# Exponent relations from Widom homogeneity

## Variables and premises

The state of a system near a critical point is described by the reduced temperature $t=(T-T_c)/T_c$ and a dimensionless ordering field $h$, both of which vanish at the critical point. Let $f(t,h)$ be the thermodynamic potential per unit volume whose natural variables are the temperature and this field, divided by a constant energy density. For a fluid we shall take $f$ to be the grand potential density and $h$ a shifted chemical potential. The sign $\simeq$ means that the ratio of the two sides tends to one in the limit considered.

**Premise 1 (Widom homogeneity).** The potential splits as $f=f_r+g$, where $f_r$ is analytic at the origin. The leading part $f_s$ of $g$ obeys

$$f_s(\lambda^a t,\lambda^b h)=\lambda f_s(t,h)\qquad\text{for all }\lambda>0, \tag{1}$$

with fixed numbers $0<a<1$ and $\tfrac12<b<1$. By the leading part we mean the limit

$$f_s(t,h)=\lim_{\lambda\to0^+}\lambda^{-1}g(\lambda^a t,\lambda^b h). \tag{2}$$

Any function defined by such a limit satisfies (1), because a rescaling of its arguments by $\lambda'$ can be absorbed by taking $\lambda\lambda'$ as the variable that tends to zero.

**Premise 2 (symmetry and smoothness).** The function $f_s$ is continuous and even in $h$. It is twice continuously differentiable away from the half-line $h=0$, $t\le0$. For $t<0$ its first and second derivatives have finite limits as $h\to0^+$.

The singular parts of the order parameter, the susceptibility and the heat capacity are defined by

$$m=-\frac{\partial f_s}{\partial h},\qquad \chi=\frac{\partial m}{\partial h}=-\frac{\partial^2f_s}{\partial h^2},\qquad c=-\frac{\partial^2f_s}{\partial t^2}. \tag{3}$$

Throughout, "heat capacity" is the name for the second derivative $c$, taken at fixed $h$.

**Premise 3 (non-vanishing amplitudes).** The numbers $m(-1,0^+)$, $m(0,1)$, $\chi(1,0)$ and $\chi(-1,0^+)$ are positive, and at least one of $c(1,0)$ and $c(-1,0)$ differs from zero.

The four thermodynamic exponents describe the approach to the origin along the two axes:

$$\begin{aligned}
c(t,0)&\simeq A_\pm|t|^{-\alpha}, & m(t,0^+)&\simeq B|t|^{\beta}\quad(t<0),\\
\chi(t,0^+)&\simeq\Gamma_\pm|t|^{-\gamma}, & m(0,h)&\simeq (h/D)^{1/\delta}\quad(h>0).
\end{aligned} \tag{4}$$

Here and below the upper sign refers to $t>0$ and the lower sign to $t<0$. If one of the amplitudes $A_\pm$ vanishes, $\alpha$ is read from the other side. We do not assume that these power laws hold, or that the exponents above and below $T_c$ agree; both statements will follow from the premises.

## The scaling form

Fix $t\neq0$. Since (1) holds for every positive $\lambda$, we may choose $\lambda=|t|^{-1/a}$. Then $\lambda^at=\pm1$ and $\lambda^bh=h/|t|^{b/a}$, so that (1) reads

$$f_s\!\left(\pm1,\frac{h}{|t|^{b/a}}\right)=|t|^{-1/a}f_s(t,h).$$

Define the two scaling functions $F_\pm(x)=f_s(\pm1,x)$ and the gap exponent $\Delta=b/a$. Solving for $f_s(t,h)$ gives

$$f_s(t,h)=|t|^{1/a}F_\pm(x),\qquad x=\frac{h}{|t|^{\Delta}}. \tag{5}$$

Two functions are needed because a positive $\lambda$ cannot change the sign of $t$. Conversely, a function of the form (5) satisfies (1) for $t\ne0$: the rescaling leaves $x$ unchanged and multiplies $|t|^{1/a}$ by $\lambda$.

By Premise 2, $F_+$ is even and differentiable at the origin, so $F_+'(0)=0$ and there is no spontaneous order above $T_c$. The function $F_-$ is also even, but Premise 3 gives it the non-zero one-sided slope $F_-'(0^+)=-m(-1,0^+)$. It therefore has a kink at $x=0$, and the half-line $h=0$, $t<0$ is a line of coexistence of two phases with opposite values of $m$.

## The four exponents in terms of $a$ and $b$

**Heat capacity.** At $h=0$, equation (5) becomes $f_s=F_\pm(0)|t|^{1/a}$. On either side of $T_c$ the second derivative with respect to $t$ equals the second derivative with respect to $|t|$, so

$$c(t,0)=-\frac1a\left(\frac1a-1\right)F_\pm(0)\,|t|^{1/a-2}.$$

At least one of the two coefficients is non-zero by Premise 3. Comparison with (4) gives

$$\alpha=2-\frac1a,\qquad A_\pm=-(2-\alpha)(1-\alpha)F_\pm(0). \tag{6}$$

The scaling form (5) can now be written as

$$f_s(t,h)=|t|^{2-\alpha}F_\pm\!\left(\frac{h}{|t|^{\Delta}}\right). \tag{7}$$

For $a=\tfrac12$ we have $\alpha=0$, and $c(t,0)$ is constant on each side. A multiple of $t^2$ is then both analytic and homogeneous, and moving it from $f_r$ to $f_s$ shifts $A_+$ and $A_-$ by the same amount. The quantity independent of this choice is the jump $A_--A_+$.

**Order parameter.** At fixed $t$, each derivative with respect to $h$ acts on $F_\pm$ and brings a factor $|t|^{-\Delta}$. One derivative of (5) gives

$$m(t,h)=-|t|^{1/a-\Delta}F_\pm'(x). \tag{8}$$

For $t<0$ and $h\to0^+$ the argument tends to $0^+$, and what remains is a pure power of $|t|$:

$$\beta=\frac1a-\Delta=\frac{1-b}{a},\qquad B=-F_-'(0^+). \tag{9}$$

Equation (8) thus states that $m/|t|^\beta$ is a function of $h/|t|^\Delta$ on each side of $T_c$. In these variables all isotherms fall on two curves.

**Susceptibility.** A second derivative gives

$$\chi(t,h)=-|t|^{1/a-2\Delta}F_\pm''(x),$$

and the limit $h\to0^+$ yields

$$\gamma=2\Delta-\frac1a=\frac{2b-1}{a},\qquad \Gamma_\pm=-F_\pm''(0^+). \tag{10}$$

The sign of $t$ enters the amplitude but not the power. The susceptibility exponent is therefore the same above and below $T_c$, and the same holds for $\alpha$ when both $A_\pm$ are non-zero.

**Critical isotherm.** At $t=0$ the variable $x$ is undefined, so we return to (1) and choose $\lambda=h^{-1/b}$ with $h>0$. This gives $f_s(0,h)=h^{1/b}f_s(0,1)$, and hence

$$m(0,h)=-\frac1b\,f_s(0,1)\,h^{(1-b)/b}=m(0,1)\,h^{(1-b)/b}.$$

Comparison with (4) gives

$$\delta=\frac{b}{1-b},\qquad D=m(0,1)^{-\delta}. \tag{11}$$

The critical isotherm also fixes the behaviour of the scaling functions at large argument. Applying (1) to $f_s(\pm1,x)$ with $\lambda=x^{-1/b}$, and using the continuity of $f_s$ at the point $(0,1)$, we find

$$F_\pm(x)=x^{1/b}f_s(\pm x^{-a/b},1)\simeq f_s(0,1)\,x^{1+1/\delta}\qquad(x\to\infty),$$

where $1/b=1+1/\delta$ by (11). When this is inserted into (5), the total power of $|t|$ is $1/a-\Delta/b=0$. The two branches therefore join at $t=0$ for every $h\neq0$.

The ranges of $a$ and $b$ in Premise 1 translate into $\alpha<1$, $\beta>0$, $\gamma>0$ and $\delta>1$. The order parameter vanishes continuously at the critical point, and the susceptibility diverges.

## The exponent relations

Equations (6), (9), (10) and (11) express four exponents through two numbers. To eliminate $a$ and $b$, first form the product $\beta\delta$ and the sum $\beta+\gamma$:

$$\beta\delta=\frac{1-b}{a}\,\frac{b}{1-b}=\frac ba,\qquad \beta+\gamma=\frac{(1-b)+(2b-1)}{a}=\frac ba.$$

Both equal the gap exponent:

$$\boxed{\Delta=\frac ba=\beta\delta=\beta+\gamma.} \tag{12}$$

Subtracting $\beta$ from the last two members gives the Widom relation,

$$\boxed{\gamma=\beta(\delta-1).} \tag{13}$$

Next, $2\beta+\gamma=[2(1-b)+(2b-1)]/a=1/a$, which equals $2-\alpha$ by (6). This is the Rushbrooke relation,

$$\boxed{\alpha+2\beta+\gamma=2.} \tag{14}$$

Finally, $\beta(1+\delta)=\beta+\Delta=(1-b)/a+b/a=1/a$, which gives the Griffiths relation,

$$\boxed{\alpha+\beta(1+\delta)=2.} \tag{15}$$

The three relations are not independent. For any four numbers $\alpha,\beta,\gamma,\delta$ define the residuals

$$r_1=\alpha+2\beta+\gamma-2,\qquad r_2=\gamma-\beta(\delta-1),\qquad r_3=\alpha+\beta(1+\delta)-2. \tag{16}$$

Then $r_3=r_1-r_2$ identically, so any two of the relations imply the third. Two constraints on four exponents leave two free. If $\beta$ and $\gamma$ are taken as the free pair, the rest follow from

$$a=\frac1{2\beta+\gamma},\qquad b=\frac{\beta+\gamma}{2\beta+\gamma},\qquad \alpha=2-2\beta-\gamma,\qquad \delta=1+\frac\gamma\beta. \tag{17}$$

The premises impose no further relation. Each curve $\lambda\mapsto(\lambda^at,\lambda^bh)$ crosses the unit circle of the $(t,h)$ plane once, because the distance from the origin increases with $\lambda$ from zero to infinity. We may therefore prescribe $f_s$ on that circle as any function that is even in $h$ and smooth apart from a kink at $(-1,0)$, and extend it by (1). Premise 3 restricts the values and derivatives of this function at the points where the circle meets the axes, and these conditions can be met for every $a$ and $b$ in the stated ranges. The number of independent thermodynamic exponents is thus two.

The Widom relation has a consequence for the amplitudes. Suppose that a second system has the singular part $f_s(k_tt,k_hh)$, with positive constants $k_t$ and $k_h$. It satisfies (1) with the same $a$ and $b$, and by (3) and (4) its amplitudes are

$$k_hk_t^{\beta}B,\qquad k_h^2k_t^{-\gamma}\Gamma_\pm,\qquad k_h^{-(1+\delta)}D.$$

In the product $R_\chi=\Gamma_+DB^{\delta-1}$ the power of $k_h$ is $2-(1+\delta)+(\delta-1)=0$. The power of $k_t$ is $\beta(\delta-1)-\gamma$, which vanishes by (13). The two systems therefore share $R_\chi$, as well as the ratio $\Gamma_+/\Gamma_-$.

## The van der Waals fluid

### Potential and ordering field

The model is defined by the Helmholtz free energy per unit volume of a uniform state of number density $n$,

$$nk_BT\left[\ln\frac{n\Lambda^3}{1-nb_w}-1\right]-a_wn^2,\qquad 0<n<1/b_w.$$

Here $a_w>0$ measures the attraction, $b_w>0$ is the excluded volume per particle and $\Lambda(T)$ is the thermal wavelength. The equilibrium state at a given temperature and chemical potential minimises this expression minus the product of chemical potential and density. The minimum is the grand potential density $-P$, where $P$ is the pressure.

Introduce the scales

$$n_c=\frac1{3b_w},\qquad k_BT_c=\frac{8a_w}{27b_w},\qquad P_c=\frac{a_w}{27b_w^2}=\frac38\,n_ck_BT_c,$$

and the reduced variables $\rho=n/n_c$, $\tau=T/T_c=1+t$ and $p=P/P_c$. In units of $P_c$ the free energy density is

$$\phi(\rho,\tau)=\frac83\,\tau\rho\left[\ln\frac{\rho}{3-\rho}+\kappa(\tau)\right]-3\rho^2,$$

where $\kappa=\ln(\Lambda^3/b_w)-1$ is analytic at $\tau=1$. Denote derivatives by subscripts. The chemical potential in units of $P_c/n_c$ is $\mu=\phi_\rho$, and the pressure is $p=\rho\mu-\phi$:

$$\mu=\frac83\,\tau\left[\ln\frac{\rho}{3-\rho}+\frac{3}{3-\rho}+\kappa\right]-6\rho,\qquad p=\frac{8\tau\rho}{3-\rho}-3\rho^2. \tag{18}$$

The curvature is $\phi_{\rho\rho}=24\tau/[\rho(3-\rho)^2]-6$. On $0<\rho<3$ the product $\rho(3-\rho)^2$ has a single maximum, of value 4, at $\rho=1$. Hence $\phi$ is convex for $\tau\ge1$ and has one concave stretch, containing $\rho=1$, for $\tau<1$. The critical point is $\rho=\tau=p=1$.

Write $\rho=1+u$ and choose the ordering field

$$h=\mu-\phi_\rho(1,\tau).$$

Subtracting from $\phi$ its tangent at $\rho=1$ removes $\kappa$ and leaves

$$\psi(u,t)=\phi(1+u,\tau)-\phi(1,\tau)-u\,\phi_\rho(1,\tau)=3tu^2+(1+t)\,w(u), \tag{19}$$

with

$$w(u)=\frac83(1+u)\ln\frac{2(1+u)}{2-u}-4u-3u^2,\qquad w''(u)=\frac{6u^2(3-u)}{(1+u)(2-u)^2}. \tag{20}$$

The function to be minimised is $\phi-\mu\rho=\phi(1,\tau)-\phi_\rho(1,\tau)-h+\psi-hu$. By (18), $\phi_\rho(1,\tau)-\phi(1,\tau)=4\tau-3=1+4t$. The potential $f=-p$ therefore splits as Premise 1 requires:

$$f=-(1+4t+h)+g(t,h),\qquad g(t,h)=\min_{-1<u<2}\,[\psi(u,t)-hu]. \tag{21}$$

Where the minimum is unique, $-\partial g/\partial h$ equals the minimising $u$. The order parameter is thus the deviation of the reduced density from its critical value.

### The homogeneous limit

Since $w(0)=w'(0)=0$, expanding $w''$ and integrating twice gives

$$w(u)=\frac38u^4-\frac3{40}u^5+O(u^6).$$

We also need a bound on the whole interval $-1<u<2$. There $3-u>1$ and $(1+u)(2-u)^2\le4$, so $w''\ge\tfrac32u^2$ and $w\ge u^4/8$.

Replace $t$ by $\lambda^at$ and $h$ by $\lambda^bh$ in (21), and put $u=\lambda^sv$. The terms $tu^2$, $u^4$ and $hu$ acquire the factors $\lambda^{a+2s}$, $\lambda^{4s}$ and $\lambda^{b+s}$. All three equal $\lambda$ when

$$s=\frac14,\qquad a=\frac12,\qquad b=\frac34. \tag{22}$$

With these values,

$$\lambda^{-1}g(\lambda^{1/2}t,\lambda^{3/4}h)=\min_v\left[3tv^2+(1+\lambda^{1/2}t)\,\lambda^{-1}w(\lambda^{1/4}v)-hv\right].$$

The bracket vanishes at $v=0$, so its minimum is not positive. Once $\lambda$ is small enough that $1+\lambda^{1/2}t\ge\tfrac12$, the bracket is at least $3tv^2+v^4/16-hv$, which is positive outside a bounded interval independent of $\lambda$. The minimiser lies inside that interval, where $\lambda^{-1}w(\lambda^{1/4}v)$ converges uniformly to $\tfrac38v^4$. The limit and the minimum may therefore be interchanged, and (2) gives

$$f_s(t,h)=\min_v\left[3tv^2+\frac38v^4-hv\right]. \tag{23}$$

This function is even in $h$, as the substitution $v\to-v$ shows. The minimiser is $m$, and the stationarity condition and its derivative with respect to $h$ give

$$h=6tm+\frac32m^3,\qquad \chi=\frac1{6t+\frac92m^2}. \tag{24}$$

For $h\ne0$ the minimiser has the sign of $h$, so $6t+\tfrac32m^2=h/m>0$. This selects a single root, at which the denominator of $\chi$ is positive. The denominator is also positive for $h=0$, $t>0$, where $m=0$, and in the limit $h\to0^+$ at $t<0$, where $m^2\to-4t$. The implicit function theorem then gives the smoothness demanded by Premise 2.

Putting $m=|t|^{1/2}z$ in (23) and (24) produces the scaling form (7), with $2-\alpha=2$, $\Delta=\tfrac32$ and the parametric scaling functions

$$x=\pm6z+\frac32z^3,\qquad F_\pm=\mp3z^2-\frac98z^4, \tag{25}$$

where $z$ has the sign of $x$.

The scaled field $x=h/|t|^{3/2}$ is varied in the figure, which compares the two branches $z=m/|t|^{1/2}$ of (25) with the scaled minimiser $u/|t|^{1/2}$ of the full potential (21) at $|t|=0.1$ and $|t|=0.01$, on both sides of $T_c$. In these variables the four isotherms fall close to the two curves of the homogeneous limit. As $x\to0^+$ the branch for $t>0$ goes to zero, while the branch for $t<0$ ends at $z=2$, the spontaneous order of the coexisting phases.

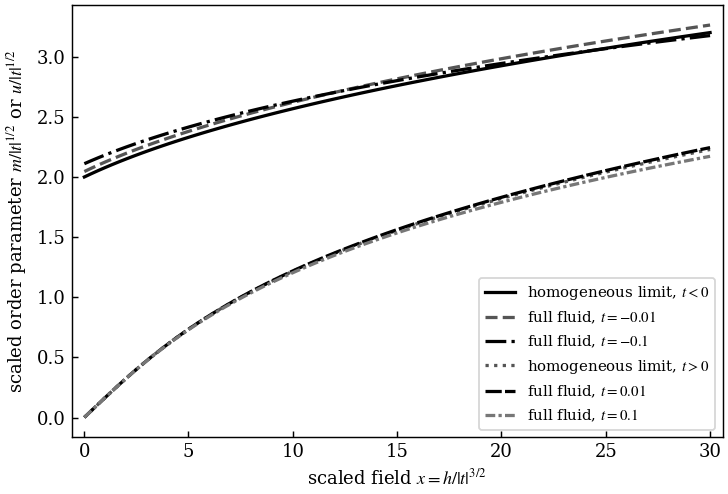

### Exponents and amplitudes

Each power law can be read from (23) and (24) without using the exponent relations.

- For $t>0$ and $h=0$ we have $m=0$, $f_s=0$ and $\chi=1/(6t)$.
- For $t<0$ and $h\to0^+$ we have $m=2|t|^{1/2}$, $f_s=-12t^2+6t^2=-6t^2$ and $\chi=1/(12|t|)$.
- For $t=0$ we have $h=\tfrac32m^3$.

The amplitudes are $A_+=0$, $A_-=12$, $B=2$, $\Gamma_+=\tfrac16$, $\Gamma_-=\tfrac1{12}$ and $D=\tfrac32$. They satisfy Premise 3 and give $\Gamma_+/\Gamma_-=2$ and $R_\chi=1$. The exponents take the classical values

$$\alpha=0,\qquad\beta=\frac12,\qquad\gamma=1,\qquad\delta=3.$$

The same values follow from inserting (22) into (6), (9), (10) and (11). They obey $\beta\delta=\beta+\gamma=\tfrac32$ and make all three residuals (16) vanish.

### Coexistence in the full equation of state

The full function $g$ contains the higher powers of $u$ that the limit (2) removes. To follow it towards the critical point we need the liquid and gas densities $\rho_l>\rho_g$, at which both $p$ and $\mu$ agree. With $\xi=\rho/(3-\rho)$, these two conditions become, by (18),

$$8\tau(\xi_l-\xi_g)=3(\rho_l^2-\rho_g^2),\qquad \frac83\,\tau\left[\ln\frac{\xi_l}{\xi_g}+\xi_l-\xi_g\right]=6(\rho_l-\rho_g).$$

Dividing the second by the first eliminates $\tau$. Inserting $\rho=3\xi/(1+\xi)$ then gives

$$\frac{\ln(\xi_l/\xi_g)}{\xi_l-\xi_g}=\frac{2+\xi_l+\xi_g}{\xi_l+\xi_g+2\xi_l\xi_g}.$$

Set $\xi_l=qe^{y}$ and $\xi_g=qe^{-y}$ with $y>0$. The equation reduces to $y(\cosh y+q)=(1+q\cosh y)\sinh y$, which is linear in $q$. Its solution, together with the pressure condition, describes the coexistence curve:

$$q=\frac{y\cosh y-\sinh y}{\sinh y\cosh y-y},\qquad \rho_{l}=\frac{3qe^{y}}{1+qe^{y}},\qquad \rho_{g}=\frac{3qe^{-y}}{1+qe^{-y}},\qquad \tau=\frac{27q\,(q+\cosh y)}{4(1+2q\cosh y+q^2)^2}. \tag{26}$$

For small $y$ we have $q=\tfrac12-y^2/20+O(y^4)$. The distance $\varepsilon=1-\tau$ from the critical temperature is then $\varepsilon\simeq y^2/9$, and the deviations $u_{l,g}=\rho_{l,g}-1$ are $u_l\simeq-u_g\simeq\tfrac23y\simeq2\varepsilon^{1/2}$.

Four quantities of the full fluid correspond to the four laws (4). The first two are half the density difference and the mean of the susceptibilities $\partial\rho/\partial\mu=1/\psi_{uu}$ of the two phases:

$$M=\frac{\rho_l-\rho_g}{2},\qquad \bar\chi=\frac12\left[\frac1{\psi_{uu}(u_l,-\varepsilon)}+\frac1{\psi_{uu}(u_g,-\varepsilon)}\right]. \tag{27}$$

The third is $G=-g$ at coexistence. There $g=\psi-hu$ has the same value in both phases, and eliminating $h$ between the two expressions gives

$$G=-\frac{u_l\,\psi(u_g,-\varepsilon)-u_g\,\psi(u_l,-\varepsilon)}{u_l-u_g}. \tag{28}$$

The fourth is taken on the critical isotherm, where $h=w'(u)$. It is half the difference of the fields that produce the deviations $+M$ and $-M$:

$$H=\frac{w'(M)-w'(-M)}{2}. \tag{29}$$

Inserting $u_l\simeq-u_g\simeq2\varepsilon^{1/2}$ into (19) gives $\psi\simeq-6\varepsilon^2$ and $\psi_{uu}\simeq12\varepsilon$ in both phases. Since $-G$ is a weighted mean of the two values of $\psi$, it follows that

$$M\simeq2\varepsilon^{1/2},\qquad\bar\chi\simeq\frac1{12\varepsilon},\qquad G\simeq6\varepsilon^2,\qquad H\simeq\frac32M^3. \tag{30}$$

The full fluid thus has the exponents and amplitudes of its homogeneous limit (23).

## Numerical illustration

We evaluate the full van der Waals fluid at four temperatures below $T_c$, with $\varepsilon$ decreasing by a factor of ten at each step. The constants $a_w$ and $b_w$ have dropped out of the reduced equations, so no material parameter enters. For each $\varepsilon$ we solve $\tau(y)=1-\varepsilon$ from (26) and then evaluate (27)–(29).

| $\varepsilon$ | $y$ | $M$ | $\bar\chi$ | $G$ | $H$ |
|---|---|---|---|---|---|
| 0.1 | 1.00498 | 0.615764 | 0.708735 | 0.0597347 | 0.429526 |
| 0.01 | 0.301635 | 0.199479 | 8.20686 | 5.99758 × 10⁻⁴ | 0.0121251 |
| 0.001 | 0.0949196 | 0.0632291 | 83.2067 | 5.99976 × 10⁻⁶ | 3.79861 × 10⁻⁴ |
| 0.0001 | 0.0300016 | 0.0199995 | 833.207 | 5.99998 × 10⁻⁸ | 1.20012 × 10⁻⁵ |

In the last row, $M/\varepsilon^{1/2}$ is 1.99995, $1/(\varepsilon\bar\chi)$ is 12.0018, $G/\varepsilon^2$ is 5.99998 and $H/M^3$ is 1.50027. The limits in (30) are 2, 12, 6 and $\tfrac32$.

For a positive quantity $Y$ and two successive temperatures, define the logarithmic slope

$$S[Y]=\frac{\ln[Y(\varepsilon)/Y(\varepsilon')]}{\ln(\varepsilon/\varepsilon')},\qquad \varepsilon'=\frac{\varepsilon}{10}.$$

If $Y$ is asymptotically a constant times a power of $\varepsilon$, the constant cancels in the ratio and $S[Y]$ tends to that power. The effective exponents

$$\alpha_{\rm eff}=2-S[G],\qquad\beta_{\rm eff}=S[M],\qquad\gamma_{\rm eff}=-S[\bar\chi],\qquad\delta_{\rm eff}=\frac{S[H]}{S[M]}$$

therefore tend to $\alpha$, $\beta$, $\gamma$ and $\delta$. None of the relations (13)–(15) enters their calculation, so the residuals (16) formed from them test those relations.

| Range of $\varepsilon$ | 0.1 to 0.01 | 0.01 to 0.001 | 0.001 to 0.0001 | Limit |
|---|---|---|---|---|
| $\alpha_{\rm eff}$ | 0.00175 | 0.00016 | 0.00002 | 0 |
| $\beta_{\rm eff}$ | 0.48952 | 0.49898 | 0.49990 | 1/2 |
| $\gamma_{\rm eff}$ | 1.06369 | 1.00598 | 1.00059 | 1 |
| $\delta_{\rm eff}$ | 3.16497 | 3.01426 | 3.00141 | 3 |
| $r_1$ (Rushbrooke) | 0.04448 | 0.00410 | 0.00041 | 0 |
| $r_2$ (Widom) | 0.00390 | 0.00090 | 0.00009 | 0 |
| $r_3$ (Griffiths) | 0.04057 | 0.00320 | 0.00031 | 0 |

The residuals are non-zero at finite $\varepsilon$, where $g$ differs from its homogeneous part, and each of them decreases in magnitude from one decade to the next. In the last decade the two expressions (12) for the gap exponent give 1.5004 from $\beta_{\rm eff}\delta_{\rm eff}$ and 1.5005 from $\beta_{\rm eff}+\gamma_{\rm eff}$, against the limit $\tfrac32$.

The pair $\beta_{\rm eff}$, $\gamma_{\rm eff}$ of that decade, inserted into (17), gives 0.4999 for $a$ and 0.7501 for $b$, against the values $\tfrac12$ and $\tfrac34$ of (22). The same pair predicts 3.0016 for $\delta$ from the properties of the coexisting phases, while the direct calculation on the critical isotherm gives 3.0014.